# Reading a cut-off diagram for a three-body potential

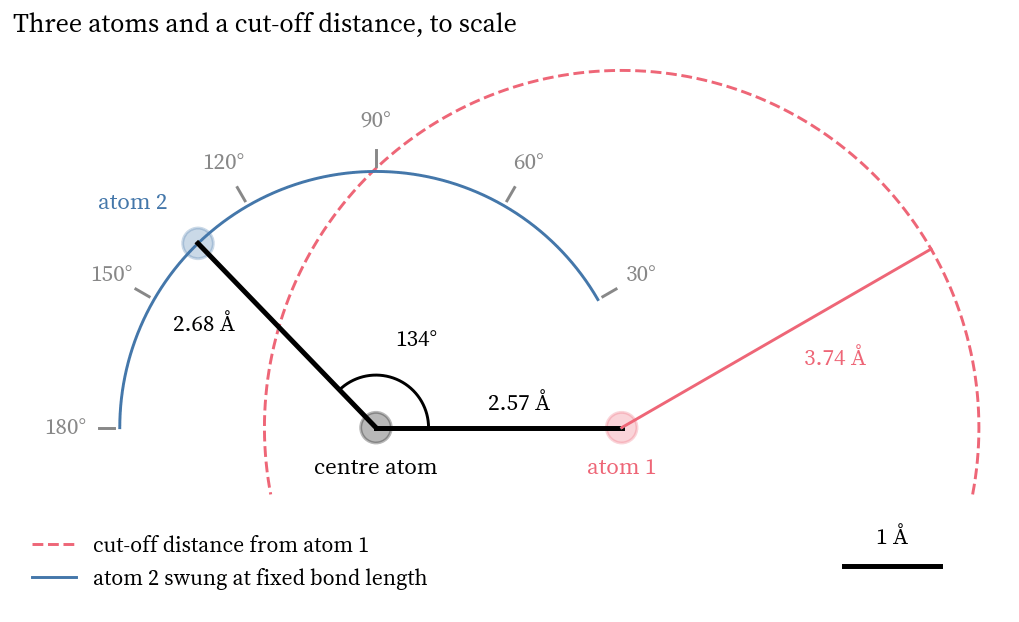

The drawing shows a distorted triplet in a Stillinger-Weber model with parameters close to those of silicon. We will use it to estimate something it doesn't plot: the angle at which atoms 1 and 2 begin to interact when both bonds have their equilibrium length.

**1. Decide which terms act.** An angle term needs both of its legs to be shorter than the cut-off. Both black bonds pass, so the term centred on the centre atom is active. For the terms centred on atoms 1 and 2, the third side of the triangle must pass too. Atom 2 lies outside the dashed circle, so these two terms vanish, as does the 1–2 pair term.

**2. Find the threshold.** Follow the blue arc from atom 2 towards smaller angles until it meets the dashed circle. Read the angle there against the grey ticks and call it $\theta_c$. Below it, all three pairs and all three angle terms are included.

**3. Transfer the reading to other bonds.** At the crossing, the 1–2 distance equals the cut-off $r_c$. For two legs of equal length $r$,

$$2r\sin(\theta_c/2)=r_c .$$

The drawn legs are nearly equal, so their mean, 2.625 Å, will serve. The model's equilibrium bond is $2^{1/6}\sigma = 2.33$ Å, with the length scale $\sigma = 2.076$ Å. Since $r_c$ is fixed, shortening the legs raises the sine of the half-angle by $2.625/2.33 = 1.13$. Halve your reading, take the sine, multiply by 1.13 and convert back. The new threshold should come out near 106°.

That is only 3° to 4° below the tetrahedral angle of 109.5°. The wide clearance between the tetrahedral direction and the crossing in the drawing belongs to its stretched bonds. In the unstrained crystal, second neighbours sit barely outside the range.

**4. Separate membership from weight.** Crossing the circle changes the list of interacting atoms at once, but the energy hardly notices. Each leg $r$ of an angle term carries the factor

$$\exp\!\left[\frac{\gamma\sigma}{r-r_c}\right],\qquad \gamma=1.2,$$

where $\gamma$ sets how gradually the term fades. This factor and all its derivatives go to zero at the cut-off.

Take equilibrium bonds closed to 100°, well past the threshold. The 1–2 distance is $2(2.33)\sin 50^\circ = 3.57$ Å, which is 0.17 Å inside the circle. The factor for that leg is $\exp(-2.49/0.17)$, less than $10^{-6}$.

So use the dashed line to count terms, and the depth inside it to judge whether they matter.

Time and hardware: the calculation behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
